## Drag on a small sphere in a rarefied gas: limits and scaling

### Premises and notation

A sphere of radius $a$ moves at constant velocity $\mathbf U$, with $U=|\mathbf U|$, through an ideal gas at rest. The gas has number density $n$, molecular mass $m$, temperature $T$ and pressure $p=nk_BT$. Far from the sphere its velocity distribution is Maxwellian. The sphere is much heavier than a molecule, so $\mathbf U$ is taken as fixed during an impact. A fraction $s$ of the impinging molecules leaves diffusely, with a Maxwellian at the surface temperature $T_p$. The rest reflects specularly. $F$ is the magnitude of the mean force opposing $\mathbf U$.

Define

$$c_0=\sqrt{\frac{2k_BT}{m}},\qquad S=\frac{U}{c_0},\qquad \theta=\frac{T_p}{T},\qquad \chi=1+\frac{\pi}{8}s\sqrt\theta .$$

Collisions between molecules are described by hard spheres of diameter $d$, with mean free path $\lambda=1/(\sqrt2\,\pi d^2n)$.

### Dimensional analysis

In dilute-gas kinetic theory the distribution divided by $n$ depends on density through $\lambda$ alone, and the force is proportional to the distribution. Hence

$$F=\pi a^2nk_BT\;\Phi\!\left(S,\frac a\lambda,s,\theta\right).$$

For $a/\lambda\to0$ the incoming molecules keep the distribution of the distant gas, and $\Phi$ becomes a function $f(S,s,\theta)$. If $f$ is linear in $S$ at small $S$, then $F\propto a^2n\sqrt{mk_BT}\,U$. At fixed pressure this reads $F\propto a^2p\sqrt{m/T}\,U$. The next two sections derive $f$ and its expansion at small $S$, which gives the linearity and the coefficient.

### Free-molecular drag at any speed

Let $\mathbf g=\mathbf c-\mathbf U$ be the velocity of a molecule relative to the sphere. The sphere presents the cross-section $\pi a^2$, and impacts are uniform over that disc. Specular reflection from a sphere then scatters isotropically, so the reflected momentum averages to zero. The specular force is the incoming momentum flux $\pi a^2nm\langle g\,\mathbf g\rangle$.

A diffusely emitted molecule has zero mean tangential momentum. Its mean normal momentum is the flux-weighted average $p_e=\sqrt{\pi mk_BT_p/2}$. With $\beta$ the angle between the outward normal and $-\mathbf g$, the mean of $\cos\beta$ over the disc is

$$\int_0^{\pi/2}2\sin\beta\cos^2\beta\,d\beta=\frac23 .$$

Each emission therefore adds a mean recoil $\tfrac23p_e\,\mathbf g/g$. Since $\langle\mathbf g\rangle=-\mathbf U$, the diffuse contribution to the drag is $\tfrac23\pi a^2n\,s\,p_eU$, linear in $U$ at every speed.

For the specular part, $\partial g^3/\partial U=-3g\,\mathbf g\cdot\mathbf U/U$ gives the drag $\tfrac13\pi a^2nm\,\partial\langle g^3\rangle/\partial U$. The Gaussian average is

$$\frac{\langle g^3\rangle}{c_0^3}=\frac{S^2+\frac52}{\sqrt\pi}e^{-S^2}+\left(S^3+3S+\frac{3}{4S}\right)\operatorname{erf}S .$$

Differentiating and adding the diffuse part,

$$f=\frac{2S+1/S}{\sqrt\pi}e^{-S^2}+\left(2S^2+2-\frac1{2S^2}\right)\operatorname{erf}S+\frac{2\sqrt\pi}{3}s\sqrt\theta\,S .$$

### Small and large speed

Expansion at small $S$ gives

$$f=\frac{16}{3\sqrt\pi}\,\chi S\left[1+\frac{S^2}{5\chi}+O(S^4)\right].$$

The leading term is the Epstein drag,

$$\boxed{F_E=\frac83a^2n\sqrt{2\pi mk_BT}\left(1+\frac{\pi}{8}s\sqrt{\frac{T_p}{T}}\right)U}$$

For emission at the gas temperature, $T_p=T$, the bracket is $1+\pi s/8$.

At large $S$, $\operatorname{erf}S\to1$ and the exponential vanishes, so

$$f=2S^2\left[1+\frac{\sqrt\pi}{3}\frac{s\sqrt\theta}{S}+\frac1{S^2}+O(S^{-4})\right].$$

At given $n$, the limit $F=\pi a^2nmU^2$ is independent of $T$, $T_p$ and $s$. Its leading correction is of order $1/S$ for $s>0$ and of order $1/S^2$ for $s=0$. The two limiting laws intersect at

$$S_\times=\frac{8\chi}{3\sqrt\pi}.$$

The full free-molecular drag leaves the Epstein law smoothly and approaches the high-speed limit from above; at $S_\times$ it is 1.50 times the common value of the two limiting laws. The plot shows the drag divided by $F_E$ against the speed ratio $S$, for an assumed diffuse fraction $s=$ 1 and for $\theta=1$.

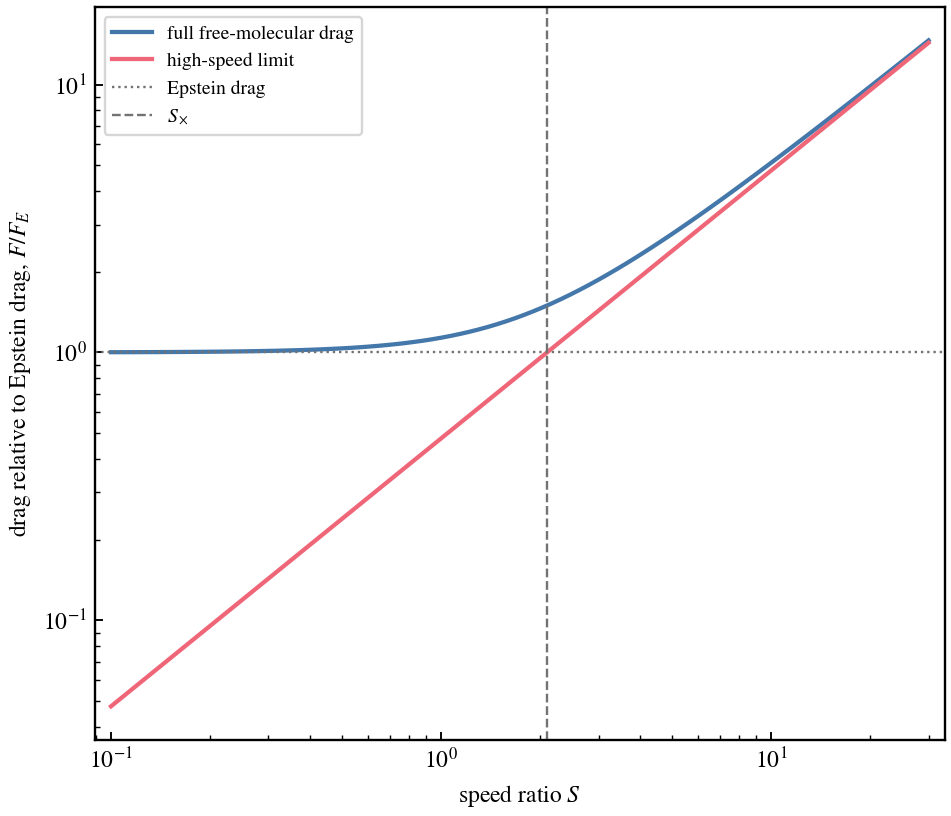

### Surface parameters

At $\theta=1$, the factor $\chi$ grows linearly from 1 at $s=0$ to 1.393 at $s=1$. A cold surface, $s\sqrt\theta\ll1$, gives the specular drag with relative correction $\pi s\sqrt\theta/8$. A hot surface, $s\sqrt\theta\gg1$, gives $F_E\propto s\sqrt{T_p}$, with relative correction $8/(\pi s\sqrt\theta)$. The two contributions are equal at $s\sqrt\theta=8/\pi$, that is, at $T_p/T=64/(\pi^2s^2)$.

### Small radius: the first effect of collisions

Take $s=\theta=1$ and $S\ll1$. Let intermolecular collisions follow the Bhatnagar–Gross–Krook (BGK) model, which relaxes the distribution at rate $\nu$ towards a local Maxwellian. Write the distribution as $f_0(1+\phi)$, with $f_0$ the Maxwellian of the resting gas. Without collisions $\phi$ vanishes for incoming molecules. For molecules leaving the surface at outward normal $\hat{\mathbf e}$, conservation of particle flux gives

$$\phi_0=\frac{m\mathbf c\cdot\mathbf U}{k_BT}+\sqrt{\frac{\pi m}{2k_BT}}\;\hat{\mathbf e}\cdot\mathbf U .$$

Let $\rho$, $\mathbf u$ and $\tau$ be the relative density change, the velocity and the relative temperature change carried by $\phi_0$. To first order in $\nu$, collisions send molecules back with

$$\phi_1=\nu\int_0^\infty dt\left[\rho+\frac{m\mathbf c\cdot\mathbf u}{k_BT}+\tau\left(\frac{mc^2}{2k_BT}-\frac32\right)\right]_{\mathbf r-\mathbf ct}.$$

An incoming molecule transfers the mean momentum $m\mathbf c-p_e\hat{\mathbf e}$. Its component along $\mathbf U$ equals $-(k_BT/U)\,\phi_0(-\mathbf c)$. Replacing surface element, normal speed and time by a volume element, and integrating over velocities, gives the change in drag

$$\Delta F=\frac{\nu nk_BT}{U}\int_{r>a}\left[\rho^2+\frac32\tau^2-\frac{mu^2}{k_BT}\right]d^3r .$$

The fields follow from the cone of directions in which the sphere is seen. Let $\xi=a/r$, let $q$ be the cosine of the emission angle, and set $\eta=\sqrt{1-\xi^2(1-q^2)}$. Then $\hat c_r=\eta$, $\hat e_r=\xi(1-q^2)+q\eta$, and the solid-angle fraction is $\xi^2q\,dq/(2\eta)$. With $\Theta$ the angle between $\mathbf r$ and $\mathbf U$,

$$\rho=S\xi^2A\cos\Theta,\quad \tau=\frac{S\xi^2\cos\Theta}{3\sqrt\pi},\quad u_r=U\xi^2V\cos\Theta,\quad u_\Theta=-U\xi^2W\sin\Theta .$$

Integration over $q$ from 0 to 1, with $\kappa=\sqrt{1-\xi^2}$, yields

$$A=\frac1{\sqrt\pi}+\frac{\sqrt\pi}{6}\left[1+\frac{\xi(2+\kappa)}{(1+\kappa)^2}\right],$$

$$V=\frac{1+\kappa+\kappa^2}{2(1+\kappa)}+\frac\xi4+\frac1{4\xi^2}-\frac{\kappa^2}{8\xi^2}\left(1+\frac{\kappa^2\operatorname{artanh}\xi}{\xi}\right).$$

Mass conservation, $\nabla\cdot\mathbf u=0$, gives $W=-\tfrac12\xi\,dV/d\xi$. The angular integrals leave

$$\Delta F=\frac{4\pi}{3}\frac{\nu nk_BT\,a^3S^2}{U}J,\qquad J=\int_0^1\left[A^2+\frac1{6\pi}-2V^2-4W^2\right]d\xi .$$

The BGK viscosity is $\mu=nk_BT/\nu$. Matching it to the first Chapman–Enskog approximation for hard spheres,

$$\mu=\frac5{16}\frac{\sqrt{\pi mk_BT}}{\pi d^2},$$

sets $\nu=8c_0/(5\sqrt\pi\,\lambda)$. Therefore

$$F=F_E\left[1-C\frac a\lambda+\dots\right],\qquad C=-\frac{2J}{5(1+\pi/8)} .$$

Quadrature gives $J=$ −1.44 and $C=$ 0.414. The gas dragged along by the sphere lowers the drag.

### Large radius: the viscous limit

For $a\gg\lambda$, assume steady incompressible flow at low Reynolds number and low Mach number. In the frame of the sphere, with the polar axis along the oncoming flow,

$$u_r=U\cos\vartheta\left(1+\frac{\alpha}{r}+\frac{\gamma}{r^3}\right),\qquad u_\vartheta=-U\sin\vartheta\left(1+\frac{\alpha}{2r}-\frac{\gamma}{2r^3}\right),$$

and the drag is $-4\pi\mu U\alpha$. Let $\ell$ be the slip length, defined by $u_\vartheta=\ell\,r\,\partial_r(u_\vartheta/r)$ at $r=a$, where $u_r=0$. These two conditions fix $\alpha$, and

$$F=6\pi\mu aU\,\frac{1+2\ell/a}{1+3\ell/a}=6\pi\mu aU\left[1-\frac\ell a+O\!\left(\frac{\ell^2}{a^2}\right)\right].$$

The limit scales as $a$ instead of $a^2$. With the hard-sphere viscosity it is independent of $n$. Equating $6\pi\mu aU$ to $F_E$ locates the crossover radius:

$$\frac{a_\times}{\lambda}=\frac{45\pi}{64\,\chi}.$$

### Numbers: a 10 nm particle in silane

The silicon particle is modelled as a sphere of diameter 10 nm, so $a=$ 5 nm, with an assumed mass density of 2300 kg/m³. The gas is silane at 50 Pa and 300 K, with molecular mass 32.12 amu. It is modelled as hard spheres of assumed diameter 0.4 nm. The surface is assumed to have $s=$ 1 and $T_p=T$. The drift speed is set to 1 m/s.

| Quantity | Model value |
|---|---|
| number density $n$ | 1.21 × 10²² m⁻³ |
| speed scale $c_0$ | 394 m/s |
| speed ratio $S$ | 0.00254 |
| mean free path $\lambda$ | 117 µm |
| radius ratio $a/\lambda$ | 4.29 × 10⁻⁵ |
| drag $F_E$ | 4.18 × 10⁻¹⁷ N |
| drag per speed $\zeta=F_E/U$ | 4.18 × 10⁻¹⁷ kg/s |
| relative speed correction $S^2/(5\chi)$ | 9.25 × 10⁻⁷ |
| relative collision correction $-Ca/\lambda$ | −1.78 × 10⁻⁵ |
| crossover speed $S_\times c_0$ | 826 m/s |
| crossover radius $a_\times$ | 185 µm |

Both corrections are below one part in a thousand, so the boxed law describes this model particle at that level. The leading speed correction reaches 1 % at $S=\sqrt{5\chi\epsilon}$ with $\epsilon$ equal to that fraction, which is a speed of 104 m/s.

With no other mean force, the mean velocity, also written $U$, obeys $M\,dU/dt=-\zeta U$ for a particle of mass $M$. It decays exponentially with the stopping time

$$t_s=\frac M\zeta=\frac{\pi\rho_pa}{2n\sqrt{2\pi mk_BT}\,\chi},$$

where $\rho_p$ is the particle's mass density. Here $t_s=$ 28.8 µs. At fixed temperature, gas and surface, $t_s\propto\rho_pa/p$: halving the pressure doubles the stopping time, and halving the radius halves it.

For $S\ll1$ the impact rate is $\pi a^2n\sqrt{8k_BT/(\pi m)}$, or 4.22 × 10⁸ s⁻¹. The particle thus receives about 1.2 × 10⁴ impacts during one stopping time, and $F_E$ is the average over such impacts.